# Coupling through a lined air gap

**Lecturer:** Two neighbouring floating gates face each other across a gap of width $g$. Each facing wall carries a liner of relative permittivity $k>1$, and air fills the middle, a fraction $f$ of the width, with $0\le f\le 1$. The reference is the same gap filled completely with the liner material. The claim is that the air reduces the parallel-plate coupling capacitance to the fraction

$$r=\frac{C_\text{lined}}{C_\text{fill}}=\frac{1}{1+(k-1)f}.$$

**Student:** Before I accept a formula, I want to know what goes into it.

**Lecturer:** Four premises, in SI units:

1. The facing walls are plane, parallel conductors of area $A$, at $x=0$ and $x=g$. The field between them points along $x$ and depends on $x$ alone, so fringing at the edges is left out.
2. The liners are linear, isotropic and uniform, with $D=\varepsilon_0 kE$. Air has relative permittivity 1, so $D=\varepsilon_0E$ there.
3. There is no free charge in the gap, neither inside the layers nor on their surfaces.
4. The fields are static.

The left liner has thickness $a$ and the right one thickness $b$. The air has width $fg$, so $a+b=(1-f)g$. I do not require $a=b$.

## The field in the three layers

**Student:** Then start with the field. The liner surfaces facing the air carry polarization charge. Why should anything stay constant across them?

**Lecturer:** Because Gauss's law for $D$ counts free charge. Put charge $Q$ on the facing wall of the left gate and $-Q$ on that of the right gate. Take a closed box with one end face inside the left conductor and the other at position $x$ in the gap, each of area $A$. The field vanishes inside the conductor, and no flux crosses the sides because $D$ points along $x$. The free charge enclosed is $Q$ for every $x$ in the gap, by premise 3. Hence

$$D(x)\,A=Q\quad\Rightarrow\quad D=\frac{Q}{A}\quad\text{in all three layers.}$$

**Student:** And the polarization charge does nothing?

**Lecturer:** It changes $E$. From premise 2,

$$E_\text{liner}=\frac{D}{\varepsilon_0k},\qquad E_\text{air}=\frac{D}{\varepsilon_0}.$$

The polarization in a liner is $P=D-\varepsilon_0E_\text{liner}=D(1-1/k)$. The left liner therefore carries bound charge $+P$ per area on its air side. The jump in the field there is

$$E_\text{air}-E_\text{liner}=\frac{D}{\varepsilon_0}\left(1-\frac1k\right)=\frac{P}{\varepsilon_0},$$

which is what Gauss's law for $E$ demands of a surface charge $P$. So your polarization charge is fully accounted for: it makes the field in the air $k$ times the field in the liners.

## From field to capacitance

**Student:** A stronger field in the air sounds like stronger coupling, not weaker.

**Lecturer:** Coupling capacitance is charge per voltage. At fixed charge, a stronger field means a larger voltage, and so a smaller capacitance. The voltage of the left gate relative to the right one is the integral of $E$ across the gap:

$$V=\int_0^gE\,dx=\frac{D}{\varepsilon_0}\left[\frac ak+fg+\frac bk\right].$$

The liners enter through their sum $a+b=(1-f)g$, so

$$V=\frac{D}{\varepsilon_0}\,t,\qquad t=g\left[f+\frac{1-f}{k}\right].$$

I call $t$ the equivalent air width: an air gap of width $t$ without liners would have the same voltage at the same charge. Putting the bracket over the denominator $k$ gives

$$t=\frac gk\,[kf+1-f]=\frac gk\,[1+(k-1)f].$$

With $Q=DA$, the capacitance is

$$C_\text{lined}=\frac QV=\frac{\varepsilon_0A}{t}=\frac{\varepsilon_0kA}{g\,[1+(k-1)f]}.$$

For the filled gap, set $f=0$:

$$C_\text{fill}=\frac{\varepsilon_0kA}{g}.$$

Both gaps have the same $A$ and $g$, so these cancel in the quotient:

$$\boxed{\frac{C_\text{lined}}{C_\text{fill}}=\frac{1}{1+(k-1)f}}$$

**Student:** So the formula gives what is left, not what is removed.

**Lecturer:** Yes. The fraction removed is

$$1-r=\frac{(k-1)f}{1+(k-1)f}.$$

Two ends confirm the roles. At $f=0$ the whole coupling is left and nothing is removed. At $f=1$ the fraction left is $1/k$, the quotient of an air capacitor and a filled one.

**Student:** You could have written three capacitors in series. But there are no metal plates on the liner surfaces, so would that have been legitimate?

**Lecturer:** It would, because of premise 1. The potential depends on $x$ alone, so each liner surface is an equipotential. An uncharged, vanishingly thin metal sheet laid on that surface would leave the potential and the field on both sides unchanged. With the sheets in place there are three plate capacitors carrying the same charge, and their voltages add:

$$\frac1{C_\text{lined}}=\frac{a}{\varepsilon_0kA}+\frac{fg}{\varepsilon_0A}+\frac{b}{\varepsilon_0kA}=\frac{t}{\varepsilon_0A}.$$

This is the same result. It also shows that moving the air sideways, by making one liner thicker and the other thinner by the same amount, leaves the coupling unchanged.

## Why the reduction is not linear in the air fraction

**Student:** My instinct was to average the permittivity: a fraction $f$ of air and a fraction $1-f$ of liner give $f+(1-f)k$. Why is that not the answer?

**Lecturer:** That average belongs to another geometry. Suppose air occupies a fraction $f$ of the *area*, and each material reaches from one gate to the other. Then both materials have the same field $V/g$, and their charges add:

$$C_\text{side}=\frac{\varepsilon_0A}{g}\,[f+(1-f)k],\qquad \frac{C_\text{side}}{C_\text{fill}}=1-\frac{k-1}{k}f.$$

This is the straight line from $1$ at $f=0$ to $1/k$ at $f=1$. In the lined gap the layers share the charge instead of the voltage, so it is the reciprocal capacitance that is linear in $f$.

**Student:** How do the two compare at the same $f$?

**Lecturer:** Divide one by the other:

$$\frac{C_\text{side}}{C_\text{lined}}=\frac{[k-(k-1)f]\,[1+(k-1)f]}{k}.$$

Multiply out the numerator. The terms linear in $f$ combine to $k(k-1)f-(k-1)f=(k-1)^2f$, so

$$\frac{C_\text{side}}{C_\text{lined}}=1+\frac{(k-1)^2f(1-f)}{k}.$$

The added term is positive for $0<f<1$ and $k>1$. At equal air fraction, the layer of air lying across the field lines therefore reduces the coupling more than the column of air lying along them.

**Student:** Then where along the way is the air most effective?

**Lecturer:** Differentiate:

$$\frac{dr}{df}=-\frac{k-1}{[1+(k-1)f]^2}.$$

The slope has magnitude $k-1$ at $f=0$ and $(k-1)/k^2$ at $f=1$. The first thin slice of air is thus $k^2$ times as effective as the last. The equivalent air width explains it. Each slice $g\,df$ converted from liner to air adds the same amount, $g(1-1/k)\,df$, to $t$. At the start $t$ is $g/k$, and at the end it is $g$, so the same addition makes a larger relative change at the start. For $k\ge2$ the coupling has dropped to half when $(k-1)f=1$, that is, at $f=1/(k-1)$.

The air fraction $f$ runs from 0 to 1 in the plot, which shows the coupling left in the lined gap and in the side-by-side geometry, both for an assumed liner permittivity $k=$ 7. The two curves share their end points, but the lined gap loses most of its coupling early: it is down to half at the marked $f=1/(k-1)$, where the straight line is still at 0.857.

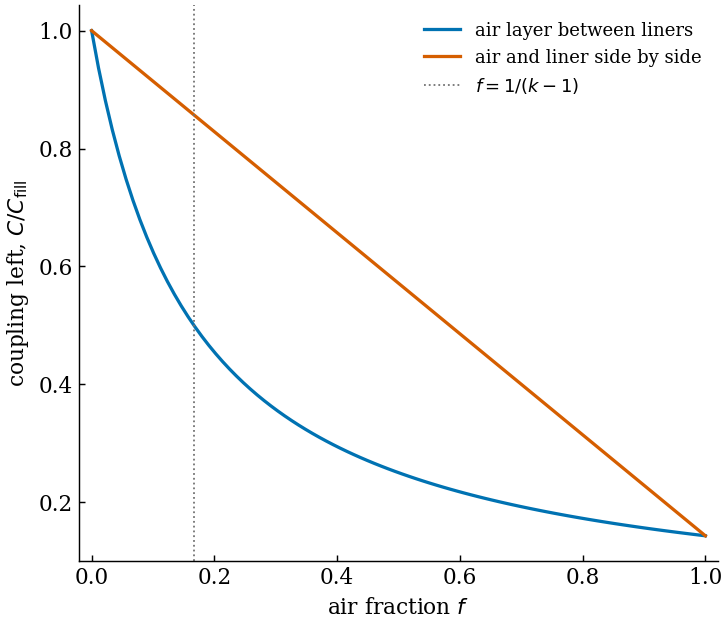

## What a larger liner permittivity does

**Student:** Here is something that bothers me. Your $r$ gets smaller as $k$ grows. Should I then choose the liner with the highest permittivity to suppress interference?

**Lecturer:** No. The reference changes along with the liner. Compare the two derivatives at fixed $f$:

$$\frac{\partial r}{\partial k}=-\frac{f}{[1+(k-1)f]^2},\qquad \frac{\partial}{\partial k}\,\frac{k}{1+(k-1)f}=\frac{1-f}{[1+(k-1)f]^2}.$$

The second expression differentiates $C_\text{lined}$ in units of $\varepsilon_0A/g$. For $0<f<1$ the ratio falls with $k$, while the lined capacitance itself rises. The ratio falls because $C_\text{fill}$ grows in proportion to $k$, faster than $C_\text{lined}$ does. As $k\to\infty$ at fixed $f>0$, the liners drop no voltage, and $C_\text{lined}$ tends to $\varepsilon_0A/(fg)$, the capacitance of the air layer by itself.

**Student:** And if the gap I am replacing was filled with something other than the liner material?

**Lecturer:** Then use that material's relative permittivity $k_\text{r}$ in the reference, $C_\text{r}=\varepsilon_0k_\text{r}A/g$:

$$\frac{C_\text{lined}}{C_\text{r}}=\frac{k}{k_\text{r}\,[1+(k-1)f]}.$$

For $k_\text{r}=k$ this returns the boxed result.

## From capacitance to threshold shift

**Student:** Interference is a threshold shift, not a capacitance. The disturbed gate floats, and its potential follows a divider with the coupling capacitance in the denominator as well. Doesn't that spoil the factor $r$?

**Lecturer:** It alters the factor for the potential, but not for the threshold. Let the disturbed gate have potential $V_\text{v}$ and hold a fixed charge $Q_\text{v}$. It couples through $C_\text{x}$ to the neighbouring floating gate at $V_\text{n}$, through $C_\text{cg}$ to its control gate at $V_\text{cg}$, and through capacitances $C_j$ to other conductors at fixed potentials $V_j$. Here $C_\text{x}$ is the parallel-plate capacitance derived above. Then

$$Q_\text{v}=C_\text{x}(V_\text{v}-V_\text{n})+C_\text{cg}(V_\text{v}-V_\text{cg})+\sum_jC_j(V_\text{v}-V_j).$$

First take your case, with the control gate held fixed. If the neighbour changes by $\Delta V_\text{n}$, constant $Q_\text{v}$ requires

$$\Delta V_\text{v}=\frac{C_\text{x}}{C_\Sigma}\,\Delta V_\text{n},\qquad C_\Sigma=C_\text{x}+C_\text{cg}+\sum_jC_j.$$

Adding air lowers $C_\text{x}$ in the numerator and also lowers $C_\Sigma$. With the other capacitances and $\Delta V_\text{n}$ unchanged, the potential disturbance therefore falls to a fraction larger than $r$.

**Student:** That was my objection.

**Lecturer:** Now read the cell. Define the threshold voltage $V_\text{T}$ as the control-gate voltage at which $V_\text{v}$ reaches a fixed value $V^*$, the value that turns the channel on. Write the charge equation at threshold before and after the neighbour's change. Both times $V_\text{v}=V^*$, so subtracting removes every term with a $C_j$:

$$0=-C_\text{x}\,\Delta V_\text{n}-C_\text{cg}\,\Delta V_\text{T}\quad\Rightarrow\quad \Delta V_\text{T}=-\frac{C_\text{x}}{C_\text{cg}}\,\Delta V_\text{n}.$$

The sum $C_\Sigma$ has dropped out, because it divides the control gate's influence on the floating gate just as it divides the neighbour's. For equal $\Delta V_\text{n}$ and equal $C_\text{cg}$,

$$\frac{\Delta V_\text{T,lined}}{\Delta V_\text{T,fill}}=\frac{C_\text{lined}}{C_\text{fill}}=\frac{1}{1+(k-1)f}.$$

**Student:** And the minus sign?

**Lecturer:** Electrons added to the neighbour lower its potential, so $\Delta V_\text{n}<0$ and the threshold of the disturbed cell rises.

## Nitride liners with air in the middle

**Student:** Put numbers in: nitride liners, and 70 percent of the width is air.

**Lecturer:** I take a model gap with $f=$ 0.7, an assumed liner permittivity $k=$ 7 and an assumed width $g=$ 20 nm. With equal liners, the air is 14 nm wide and each liner is 3 nm thick.

The denominator $1+(k-1)f$ is 5.20, so

| Quantity | Value |
|---|---|
| Equivalent air width, filled gap | 2.86 nm |
| Equivalent air width, lined gap | 14.9 nm |
| Coupling left, $r$ | 0.192 |
| Coupling removed, $1-r$ | 0.808 |

**Student:** My straight line would have left 0.400 of the coupling.

**Lecturer:** That is the value for air and nitride side by side. In the layered gap, the air takes a fraction $fg/t$ of the voltage, here 0.942, although it takes up 0.7 of the width.

**Student:** And against a gap filled with a different dielectric?

**Lecturer:** For an assumed reference fill with $k_\text{r}=$ 4, the fraction left is 0.337. It is larger than $r$ because this reference couples less strongly than a nitride-filled gap.

For the threshold, assume that the filled gap has $C_\text{fill}/C_\text{cg}=$ 0.2, and that programming lowers the neighbour's potential by an assumed 1 V in both cases. The threshold shift is then 200 mV with the nitride-filled gap and 38.5 mV with the lined air gap. Their quotient is again 0.192: in this model, the air gap removes 80.8 percent of the interference transmitted between the facing walls.